SOFT-MODE COUPLING OF OFF-CENTRE DIPOLES

The model and its conventions

A cubic host crystal has one soft polar mode, described by a slowly varying polarisation P(r). Impurity ions at random, uncorrelated positions r_i sit off-centre. Each carries a dipole d l_i, where d is its magnitude and the unit vector l_i can reorient. The units are SI. The symbol ε denotes the soft-mode part of the host's static relative permittivity at temperature T, without impurities.

The free energy of host and dipoles is

F = ∫ d³r [ P²/(2ε₀ε) + (g/2) Σ_ab (∂_a P_b)² ] − (γd/(3ε₀)) Σ_i l_i·P(r_i).

The first term is the stiffness of the mode, the second is the cost of a polarisation gradient (g > 0), and the third is the energy of the dipoles in the local field γP/(3ε₀). The value γ = 1 gives the Lorentz field.

Three premises hold throughout:
(a) P is divergence-free, so that only the transverse mode takes part.
(b) The coefficients ε, g and γ do not depend on the dipoles.
(c) The direct field of one bare dipole on another is left out.

Fourier components in a volume V are defined by P_q = ∫ d³r P(r) exp(−iq·r) and P(r) = (1/V) Σ_q P_q exp(iq·r). For the dipoles, L_q = Σ_i l_i exp(−iq·r_i). Repeated indexes a, b are summed over x, y, z. "Uniform" means the limit q → 0, taken along a stated direction of q.

Keep a sheet of paper over the text below each "Pause and predict", and write down your answer before you go on.

PROBLEM 1. How does the host respond to the dipoles?

Find the polarisation P_q that minimises F for fixed dipole directions. Then find the moment that one dipole induces in the host at long wavelength.

Solution

In Fourier components each derivative ∂_a becomes a factor iq_a, so the gradient term becomes (g/2) q²|P_q|². Define a length rc by

rc² = ε₀ε g.

The free energy is then a sum of separate terms:

F = (1/V) Σ_q [ (1 + q²rc²)|P_q|²/(2ε₀ε) − (γd/(3ε₀)) P_q*·L_q ].

The sum is real, because the terms q and −q are complex conjugates.

Pause and predict: premise (a) reads q·P_q = 0. Which part of L_q can then act on P_q?

The scalar product P_q*·L_q contains only the part of L_q perpendicular to q. This part is selected by the projector

Π_ab = δ_ab − q_a q_b/q².

Setting the derivative of F with respect to P_q* to zero, with P_q perpendicular to q, gives

P_q = (γεd/3) Π L_q / (1 + q²rc²).

Now take a single dipole at the origin, so that L_q = l. Choose q perpendicular to l and let q → 0. The host component becomes d* l with

d* = γεd/3.

This is the effective dipole: the long-wave transverse moment that the soft mode adds around one impurity. It grows in proportion to ε.

PROBLEM 2. What interaction is left when the mode is eliminated?

Insert the response into F and read off the coupling J_ab(q) defined by

F_eff = −(1/2) Σ_ij J_ab(r_i − r_j) l_ia l_jb, with J_ab(r) = ∫ d³q/(2π)³ J_ab(q) exp(iq·r).

With this sign, a positive coupling favours parallel dipoles.

Solution

Pause and predict: a quadratic stiffness and a linear force compete. What fraction of the linear term survives at the minimum?

For stiffness K and force f, the function KP²/2 − fP has its minimum at P = f/K, with the value −(1/2)f²/K. This is half of the linear term. Here K = (1 + q²rc²)/(ε₀ε), and the force is (γd/(3ε₀)) Π L_q. Since Π² = Π, the minimum is

F_eff = −(1/2)(1/V) Σ_q (γ²εd²/(9ε₀)) L_qa* Π_ab L_qb / (1 + q²rc²).

The prefactor is γ²εd²/(9ε₀) = d*²/(ε₀ε). Comparison with the definition, where the sum over q/V becomes the integral, gives

J_ab(q) = A (δ_ab − q_a q_b/q²)/(1 + q²rc²), with A = d*²/(ε₀ε).

The double sum also contains the terms i = j. With a cutoff that depends on the magnitude of q alone, J_ab(r = 0) is a multiple of δ_ab. Each such term is then proportional to l_i² = 1. It is a constant and does not orient any dipole.

PROBLEM 3. What does a softer host change: the strength or the range?

Express rc and the ratio A/rc² through ε, for fixed g, γ and d.

Solution

Write ℓ = √(ε₀g), which is a length. From Problem 1,

rc = ℓ√ε.

Pause and predict: d* grows as ε, and A contains d*². How does A/rc² depend on ε?

From A = γ²εd²/(9ε₀) and rc² = εℓ²,

A/rc² = γ²d²/(9ε₀ℓ²).

The permittivity has dropped out. At q·rc ≫ 1 the coupling tends to (A/rc²) Π_ab/q², which is therefore independent of ε. A softer host leaves the short-distance coupling as it is and extends its reach.

PROBLEM 4. What does the coupling look like in real space?

Transform J_ab(q) to distance r. Use n = r/|r| for the unit vector between two dipoles and s = r/rc.

Solution

Two standard transforms are needed: 1/q² goes to 1/(4πr), and 1/(q² + 1/rc²) goes to exp(−s)/(4πr).

The δ_ab part of J_ab(q) is A/(1 + q²rc²) = (A/rc²)/(q² + 1/rc²). It transforms to A exp(−s)/(4πrc²r).

For the other part, use partial fractions:

1/(q²(1 + q²rc²)) = 1/q² − 1/(q² + 1/rc²).

This transforms to φ(r) = (1 − exp(−s))/(4πr).

Pause and predict: the factor −q_a q_b stands in front. Which operation does it become, and with which sign?

Each q_a becomes −i∂_a, so −q_a q_b becomes +∂_a∂_b. Hence

J_ab(r) = A [ δ_ab exp(−s)/(4πrc²r) + ∂_a∂_b φ ].

For a function of r alone,

∂_a∂_b φ = n_a n_b φ″ + (δ_ab − n_a n_b) φ′/r.

Differentiation gives

φ′/r = −[1 − (1 + s)e^(−s)]/(4πr³),
φ″ = [2 − (1 + (1 + s)²)e^(−s)]/(4πr³).

The first part of J_ab(r) adds s²e^(−s)/(4πr³) to both. The result is

J_ab(r) = J∥ n_a n_b + J⊥ (δ_ab − n_a n_b),
J∥ = (A/(4πr³)) · 2[1 − (1 + s)e^(−s)],
J⊥ = (A/(4πr³)) · [(1 + s + s²)e^(−s) − 1].

J∥ couples dipoles that point along the line joining them. J⊥ couples dipoles that stand side by side, perpendicular to that line.

The same tensor can be split into an isotropic and a traceless part. The isotropic coefficient is (1/3)J∥ + (2/3)J⊥, and the traceless one is (J∥ − J⊥)/3:

J_ab(r) = A δ_ab exp(−r/rc)/(6πrc²r) + (A/(4πr³)) (3n_a n_b − δ_ab) [1 − (1 + s + s²/3)e^(−s)].

The first part is positive at every distance and has the form exp(−r/rc)/r: it is ferroelectric. In the second part the bracket tends to 1 for r ≫ rc. What remains there is the interaction of two dipoles d* in a medium of permittivity ε:

J_ab(r) → d*²(3n_a n_b − δ_ab)/(4πε₀ε r³).

PROBLEM 5. At which distances do two dipoles prefer to be parallel?

Find the signs of J∥ and J⊥ for all r > 0, and the limit of both for r ≪ rc.

Solution

Since e^s > 1 + s for s > 0, J∥ is positive at every distance.

Pause and predict: the dipolar tail makes J⊥ negative at large r. Does J⊥ keep this sign down to r = 0?

Consider h(s) = (1 + s + s²)e^(−s), so that J⊥ is proportional to h − 1. Its derivative is h′ = s(1 − s)e^(−s). The function starts at h(0) = 1, rises up to s = 1, and then falls towards zero. It therefore passes through 1 once for s > 0, at the root of e^s = 1 + s + s²:

s₀ = 1.793.

Side-by-side dipoles prefer to be parallel for r < s₀rc and antiparallel for r > s₀rc.

For small s the two brackets expand as 2[1 − (1 + s)e^(−s)] ≈ s² and h − 1 ≈ s²/2. Therefore

J∥ → A/(4πrc²r) and J⊥ → A/(8πrc²r) for r ≪ rc.

Both are positive, and J∥ is twice J⊥. Inside the correlation length a pair gains energy from parallel alignment whatever the direction of the line that joins it. By Problem 3 the common factor A/rc² does not depend on ε.

J∥ is compared with J⊥ as a function of s = r/rc, both multiplied by 4πrc²r/A, so that no material parameter remains. Towards short distances the curves tend to 1 and 1/2. J∥ then falls but stays positive, whereas J⊥ passes through zero at s₀ = 1.793 and is weakly negative beyond it.

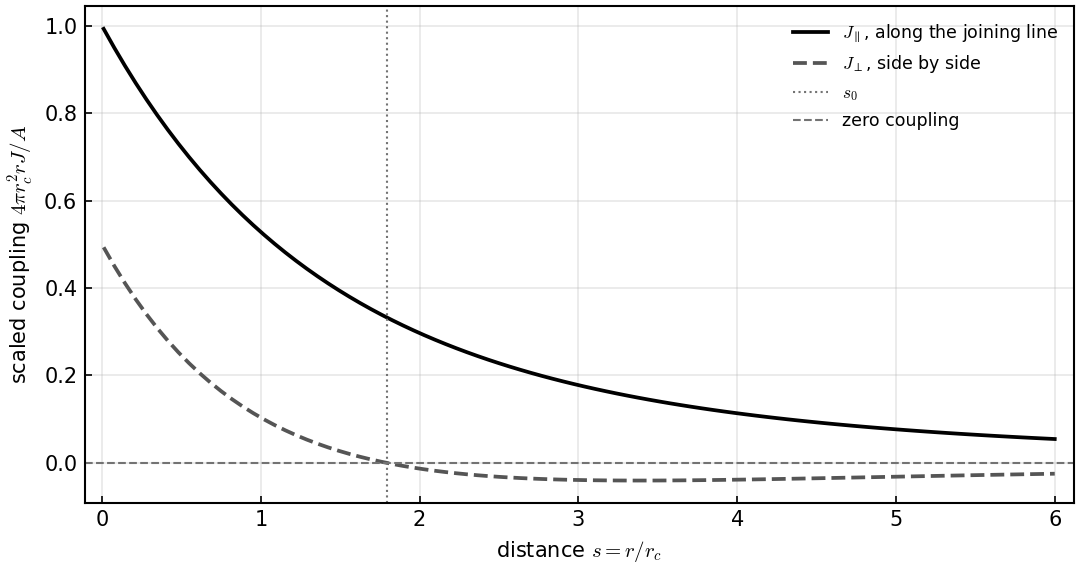

PROBLEM 6. At which temperature does the disordered state become unstable?

There are n dipoles per volume. The allowed directions of l have cubic symmetry, so that without a field ⟨l_a⟩ = 0 and ⟨l_a l_b⟩ = δ_ab/3. Replace the field on each dipole by its average over the positions of the others, and find the temperature Tc at which order sets in continuously.

Solution

Let h be the orienting field in energy units, so that a dipole has the energy −h·l. Expanding the Boltzmann factor to first order in h gives

⟨l⟩ = h/(3kT).

Take a weak order wave of amplitude m with wavevector q. Since the positions are uncorrelated with density n, the average field is h_a = n J_ab(q) m_b.

Pause and predict: J_ab(q) has a projector on top and 1 + q²rc² below. Which wave has the largest coupling?

For m parallel to q the coupling is zero. For m perpendicular to q it is A/(1 + q²rc²), which is largest for q → 0. A uniform transverse order is thus the first to appear on cooling. Self-consistency, m = nAm/(3kT), yields

kTc = n d*²/(3ε₀ε(Tc)).

Both d* and ε are to be taken at Tc. With d* = γεd/3 written out,

kTc = n γ²d² ε(Tc)/(27ε₀).

The effective dipole enters squared and the screening enters once, so one power of ε remains in the numerator.

Check without eliminating the mode

Keep P and m as two variables. The relation ⟨l⟩ = h/(3kT) corresponds to an entropy cost of (3/2)nkT m² per volume. The quadratic free energy density for uniform transverse order is

f = P²/(2ε₀ε) − (γnd/(3ε₀)) mP + (3/2) nkT m².

It loses stability when the determinant of its second derivatives vanishes:

3nkT/(ε₀ε) = (γnd/(3ε₀))².

Solving for kT reproduces the formula for kTc. The ferroelectric instability belongs to host and dipoles together: at Tc the host's own stiffness 1/(ε₀ε) is still positive.

PROBLEM 7. How widely do the local fields scatter?

Problem 6 gave every dipole the same average field. Let all dipoles point along z, and compute the standard deviation of the z component of the field that arises from their random positions, relative to the mean field nA.

Solution

For independent random positions with density n, Campbell's theorem gives the variance of the sum Σ_j J_zz(r_j) as

σ² = n ∫ d³r J_zz(r)².

Pause and predict: is this integral easier in r or in q?

By Parseval's theorem it equals ∫ d³q/(2π)³ J_zz(q)². With u the cosine of the angle between q and z, J_zz(q) = A(1 − u²)/(1 + q²rc²). Angle and magnitude separate:

average of (1 − u²)² over directions = 8/15,
∫ d³q/(2π)³ 1/(1 + q²rc²)² = 1/(8πrc³).

The product gives σ² = nA²/(15πrc³), and so

σ/(nA) = 1/√(15π n rc³).

The relative scatter depends on the single number n rc³. It equals one at n rc³ = 1/(15π) = 0.0212. Below this value the fields scatter by more than their mean, and the premise of one common field fails. Since rc = ℓ√ε, a softer host reduces the scatter relative to the mean at fixed n.

PROBLEM 8. Application to a model of Sr₁₋ₓCaₓTiO₃

Apply the results to x = 0.002 to 0.02. Find Tc, the correlation length, the effective dipole and the scatter of the fields.

Model parameters

The model assumes that each Ca ion is off-centre and that the host is cubic with one Ca/Sr site per cell. All material parameters are assumed round values, so the results are those of the model:

cell edge a = 0.39 nm, hence n = x/a³
ionic charge 2e and off-centre shift 0.004 nm, hence d = 1.28 × 10⁻³⁰ C m
local-field factor γ = 0.2
gradient length ℓ = 0.02 nm, independent of temperature

The host permittivity is assumed to follow the Barrett form

ε(T) = C / [ (T₁/2) coth((T₁/2)/T) − T₀ ],

with assumed C = 80000 K, T₁ = 80 K and T₀ = 35 K.

Solution

Pause and predict: ε depends on T, so Tc stands on both sides of its equation. Can there be more than one solution?

Write the condition of Problem 6 as

Tc/ε(Tc) = n γ²d²/(27ε₀k).

The left side equals T[(T₁/2)coth((T₁/2)/T) − T₀]/C at T = Tc. The bracket is positive, because T₁/2 > T₀ and coth > 1, and it grows with T. The left side therefore rises steadily from zero without bound. There is one Tc for every x > 0, and it increases with x.

Pause and predict: x rises by a factor of 10 across the range. Does Tc rise by more or by less than this factor?

The numerical solutions are:

x | Tc (K) | ε(Tc) | rc (nm) | d*/d | σ/(nA)
0.002 | 10.6 | 1.59 × 10⁴ | 2.52 | 1060 | 0.198
0.005 | 20.3 | 1.21 × 10⁴ | 2.20 | 808 | 0.154
0.01 | 27.7 | 8240 | 1.82 | 550 | 0.145
0.02 | 36.2 | 5390 | 1.47 | 359 | 0.141

From the first row to the last, Tc rises by a factor of 3.40, which is less than the factor in x. The reason lies in kTc ∝ n ε(Tc): a higher Tc meets a stiffer host, and ε(Tc) falls to 0.340 of its first value. The product of the two factors is the factor in Tc.

Now compare distances. The typical spacing n^(−1/3) is 3.10 nm at x = 0.002 and 1.44 nm at x = 0.02. The distance s₀rc, below which side-by-side dipoles prefer to be parallel, is 4.52 nm and 2.63 nm at the respective Tc. In all four rows the typical spacing lies below s₀rc. At that spacing, pairs of every orientation have a ferroelectric coupling.

The scatter σ/(nA) stays below one quarter in all four rows. To see where the average field must fail, use the largest correlation length of the model, which belongs to T → 0, where ε = C/(T₁/2 − T₀). The condition n rc³ = 1/(15π) then gives

x = a³/(15π rc³) = 7.77 × 10⁻⁵.

At any smaller x the scatter exceeds the mean at every temperature. The whole range from 0.002 to 0.02 lies above this concentration.

One premise can be tested with the same numbers. The bare dipoles that premise (c) leaves out would have a vacuum interaction of strength d²/(4πε₀r³). For r ≫ rc the soft-mode tail has the strength d*²/(4πε₀εr³). The ratio of the two is γ²ε/9, which is 70.5 in the first row and 24.0 in the last. In the tail, the coupling through the soft mode exceeds the bare one by more than a factor of ten across the whole range.